Dear colleague,

The threading density that keeps the surface strain of a graded SiGe buffer constant is

$$\rho=\frac{2Rg}{b_{\mathrm{eff}}\,v},$$

where $R$ is the growth rate, $g$ the misfit added per unit thickness, $b_{\mathrm{eff}}$ the in-plane edge component of the Burgers vector and $v$ the speed at which a threading arm travels along its misfit line. The derivation equates two rates: the rate at which grading adds misfit, and the rate at which gliding arms remove it.

## Premises and conventions

1. The substrate is a thick, unstrained (001) silicon crystal with lattice parameter $a_s$. The layer has height $h$, and $dh/dt=R$.
2. The unstrained lattice parameter of the alloy at height $h$ is $a(h)$. The misfit is $f(h)=[a(h)-a_s]/a_s>0$, and its gradient $g=df/dh$ is constant. Strains are small, so terms of second order in them are dropped.
3. Misfit lines run along $[110]$ and $[1\bar10]$. They lie below the growing surface, and I average over areas that hold many of them.
4. The dislocations have Burgers vectors of type $\tfrac{a_s}{2}\langle101\rangle$ and glide on $\{111\}$ planes. Each of them relieves the misfit. The four relieving Burgers vectors of an array contribute equal line lengths.
5. Misfit length grows by the glide of threading arms. A new half-loop starts with no misfit length, and no misfit length is lost.
6. $\rho$ counts threading arms per unit area of surface, so a half-loop with two arms at the surface counts twice. The mean arm speed $v$ is the same in both arrays.

I write $\varepsilon$ for the magnitude of the compressive in-plane strain at the growing surface. "Steady state" means that $\varepsilon$ and $\rho$ are constant in time. Arms may be created and lost, provided that the gains balance the losses.

## Step 1: the useful part of the Burgers vector

Take a misfit line along $\mathbf u=[110]/\sqrt2$. The in-plane direction perpendicular to it is $\mathbf m=[1\bar10]/\sqrt2$. One relieving Burgers vector is $\mathbf b=\tfrac{a_s}{2}[101]$, with length $b=a_s/\sqrt2$. Its glide plane contains both $\mathbf u$ and $\mathbf b$, so the plane normal is along

$$\mathbf u\times\mathbf b=\frac{a_s}{2\sqrt2}\,[1\bar1\bar1],$$

which is a $\{111\}$ normal, as premise 4 requires. The two in-plane components are

$$\mathbf b\cdot\mathbf u=\frac{a_s}{2\sqrt2}=\frac b2,\qquad \mathbf b\cdot\mathbf m=\frac{a_s}{2\sqrt2}=\frac b2 .$$

The first is the screw component. It shows that the angle between $\mathbf b$ and the line is $\pi/3$. The second is the in-plane edge component, so

$$b_{\mathrm{eff}}=\frac b2=\frac{a_s}{2\sqrt2}.$$

The vector also has a component along the surface normal. To see what the array does as a whole, average over its four relieving vectors, $\tfrac{a_s}{2}[101]$, $\tfrac{a_s}{2}[10\bar1]$, $\tfrac{a_s}{2}[0\bar11]$ and $\tfrac{a_s}{2}[0\bar1\bar1]$:

$$\langle\mathbf b\rangle=\frac{a_s}{4}[1\bar10]=b_{\mathrm{eff}}\,\mathbf m .$$

The screw and vertical components cancel, and the edge component remains. The same calculation for lines along $\mathbf m$ gives $\langle\mathbf b\rangle=b_{\mathrm{eff}}\,\mathbf u$.

## Step 2: from line length to strain relief

Let $\Lambda_1$ be the total length per unit area of misfit lines along $\mathbf u$. All of these lines count, whatever their height below the surface.

First I need the number of lines crossed by a path along $\mathbf m$. Consider a rectangle of length $L$ along $\mathbf m$ and width $W$ along $\mathbf u$. A misfit segment of length $l$ is crossed by a fraction $l/W$ of the paths that run the length of the rectangle. Summing over segments, whose total length is $\Lambda_1LW$, gives the mean number of crossings

$$n=\frac{\Lambda_1LW}{W}=\Lambda_1L .$$

Now compare the lattice above the lines with the substrate below them. Each relieving line removes from the layer an amount of lattice equal, on average, to $b_{\mathrm{eff}}$ along $\mathbf m$. The layer material above a substrate length $L$ would therefore have length $L-nb_{\mathrm{eff}}$ if it kept the substrate spacing. It spans the length $L$ instead. Its spacing along $\mathbf m$ is thus larger than that of the substrate by the factor

$$\frac{L}{L-nb_{\mathrm{eff}}}=\frac{1}{1-b_{\mathrm{eff}}\Lambda_1}\simeq1+b_{\mathrm{eff}}\Lambda_1 ,$$

to first order. The relief along $\mathbf m$ is

$$\delta_1=b_{\mathrm{eff}}\Lambda_1 .$$

A path along $\mathbf u$ is parallel to these lines and crosses none of them, so this array gives no relief along $\mathbf u$. That relief comes from the second array, with length $\Lambda_2$ per unit area along $\mathbf m$:

$$\delta_2=b_{\mathrm{eff}}\Lambda_2 .$$

The compressive strains left at the surface are the misfit minus the relief:

$$\varepsilon_1=f-b_{\mathrm{eff}}\Lambda_1,\qquad \varepsilon_2=f-b_{\mathrm{eff}}\Lambda_2 .$$

## Step 3: from gliding arms to line length

Let $\rho_1$ and $\rho_2$ be the densities of arms that extend the first and second arrays, so that $\rho=\rho_1+\rho_2$. During $dt$, an arm that travels a distance $v\,dt$ along its misfit line adds that same length to the line. The two arms of a half-loop move apart, and both add length. Per unit area,

$$\frac{d\Lambda_1}{dt}=\rho_1v,\qquad\frac{d\Lambda_2}{dt}=\rho_2v .$$

If the arms have different speeds, the sum over arms shows that $v$ is their arithmetic mean. A blocked arm enters this mean with speed zero and is still counted in $\rho$.

The definition of speed matters here. Suppose a straight arm makes an angle $\theta$ with its misfit line and moves without changing shape. Its speed normal to itself is $v_n=v\sin\theta$. A speed measured along the normal must therefore be converted by $v=v_n/\sin\theta$ before it enters the formula.

## Step 4: the balance

Growth changes the surface misfit at the rate

$$\frac{df}{dt}=\frac{df}{dh}\frac{dh}{dt}=gR .$$

Differentiating the two surface strains and inserting Step 3 gives

$$\frac{d\varepsilon_1}{dt}=gR-b_{\mathrm{eff}}\rho_1v,\qquad \frac{d\varepsilon_2}{dt}=gR-b_{\mathrm{eff}}\rho_2v .$$

In steady state both left-hand sides vanish. Hence

$$\rho_1=\rho_2=\frac{gR}{b_{\mathrm{eff}}v}.$$

The equal sharing of arms between the arrays follows from the equal misfit in the two directions, together with the common values of $b_{\mathrm{eff}}$ and $v$. Adding the two densities gives

$$\boxed{\rho=\frac{2Rg}{b_{\mathrm{eff}}\,v}}$$

The factor 2 has a direct meaning: an arm relieves strain in one of two perpendicular directions, and both directions need relief at the rate $gR$.

The dimensions agree. The numerator $Rg$ is a strain rate, with dimension 1/time. The denominator is a length times a speed, with dimension length²/time. The quotient is a number per area.

## Step 5: what the balance fixes, and what it leaves open

The balance fixes the product $\rho v$. A second relation is needed to fix the two factors separately. If you specify the glide speed, the formula returns the density. If you specify the density, it returns the speed that the arms must reach.

A simple model shows how the strain supplies that speed. Let $v=K\varepsilon$, with constant $K$, and hold $\rho$ constant with equal sharing. For equal initial strains in the two directions, both components obey

$$\frac{d\varepsilon}{dt}=gR-\frac{b_{\mathrm{eff}}\rho K}{2}\,\varepsilon .$$

With initial strain $\varepsilon_0\ge0$, the solution is

$$\varepsilon(t)=\varepsilon_*+(\varepsilon_0-\varepsilon_*)e^{-t/\tau},\qquad
\varepsilon_*=\frac{2gR}{b_{\mathrm{eff}}\rho K},\qquad
\tau=\frac{2}{b_{\mathrm{eff}}\rho K}.$$

Differentiation confirms it, and setting $t=0$ returns $\varepsilon_0$. The strain tends to $\varepsilon_*$, where the glide speed $K\varepsilon_*$ satisfies the boxed relation. In this model the steady state is therefore stable: too few relieving steps per second raise the strain, which speeds up the arms until the rates match.

Dividing the expressions for $\varepsilon_*$ and $\tau$ gives $\tau=\varepsilon_*/(gR)$. The thickness grown during one settling time is

$$h_s=R\tau=\frac{\varepsilon_*}{g}.$$

This length tells you how much graded material the strain needs to approach its steady value.

All four curves close in on the steady strain, two from above and two from below. They show $\varepsilon/\varepsilon_*$ in the linear glide model against the thickness grown, $Rt$, in units of $h_s$, for different initial strains $\varepsilon_0$ and with $R$, $g$, $b_{\mathrm{eff}}$, $\rho$ and $K$ held fixed. At $Rt=h_s$ each deviation from $\varepsilon_*$ has fallen to 37 % of its initial value.

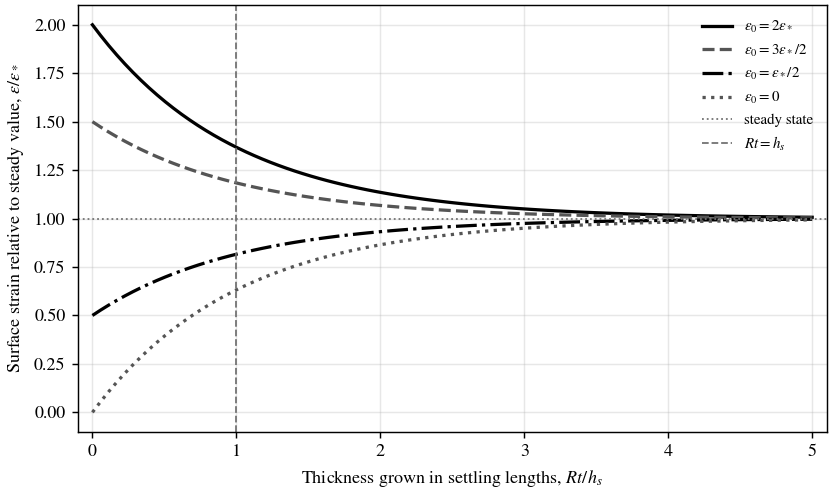

## Step 6: a check through the distance travelled

Over a graded thickness $H$ in steady state, growth takes a time $H/R$. An arm that moves at the mean speed $v$ throughout this time travels

$$\ell=\frac{vH}{R}.$$

Each array gains the line length $\rho\ell/2$ per unit area. The corresponding relief is

$$b_{\mathrm{eff}}\frac{\rho\ell}{2}
=\frac{b_{\mathrm{eff}}}{2}\,\frac{2Rg}{b_{\mathrm{eff}}v}\,\frac{vH}{R}=gH ,$$

which is the misfit added over the same thickness. Eliminating $v$ in favour of $\ell$ gives the equivalent form

$$\rho=\frac{2gH}{b_{\mathrm{eff}}\,\ell}.$$

For a given total misfit $gH$, a lower density requires a larger $\ell$, the distance covered at the mean speed during the grade. If arms reach an edge of the crystal before the grade is complete, new arms must replace them to keep $\rho$ constant.

The boxed form also tells you how the growth settings act. At fixed $v$, halving either $R$ or $g$ halves the density. Temperature enters through $v$: if $R$, $g$ and $b_{\mathrm{eff}}$ are held fixed, a temperature change that doubles $v$ halves $\rho$.

## Numerical illustration: a grade to 30 % germanium

Take a model SiGe buffer graded from pure silicon to 30 % Ge at 10 % Ge per micrometre and 900 °C. The graded thickness is $H=$ 3000 nm.

The remaining inputs are assumed parameters of the model:

| Assumed quantity | Value |
|---|---|
| substrate lattice parameter $a_s$ | 0.55 nm |
| misfit per unit Ge fraction, taken as linear | 0.04 |
| growth rate $R$ | 5 nm/s |
| steady arm speed $v$ at the growth temperature | 0.002 cm/s |
| steady surface strain $\varepsilon_*$ | 0.0005 |

The edge component is

$$b_{\mathrm{eff}}=\frac{a_s}{2\sqrt2},$$

which gives 0.194 nm. The misfit gradient is the misfit per unit Ge fraction times the composition gradient, so $g=$ 40 cm⁻¹. Inserting these values in the boxed formula gives

**$\rho=$ 1.03 × 10⁶ cm⁻²**,

with half of the arms in each array.

The settling thickness of the linear glide model is $h_s=\varepsilon_*/g=$ 125 nm, less than a tenth of the graded thickness. If that model starts from zero strain and holds $\rho$ at the value above, the relative deviation from $\varepsilon_*$ at the end of the grade is $e^{-H/h_s}=$ 3.8 × 10⁻¹¹.

The grade takes 600 s. An arm that moves at the steady speed throughout this time travels 1.20 cm. At the end, the surface strain equation gives a line length per unit area $\Lambda_1=(f-\varepsilon_*)/b_{\mathrm{eff}}$ in each array. Its inverse, the mean spacing of the lines projected onto the surface, is 16.9 nm.

These values belong to the model with the parameters in the table. To apply the formula to your own buffer, replace $R$ and $g$ by your growth settings, and $v$ by the mean speed of all arms along their misfit lines, blocked arms included.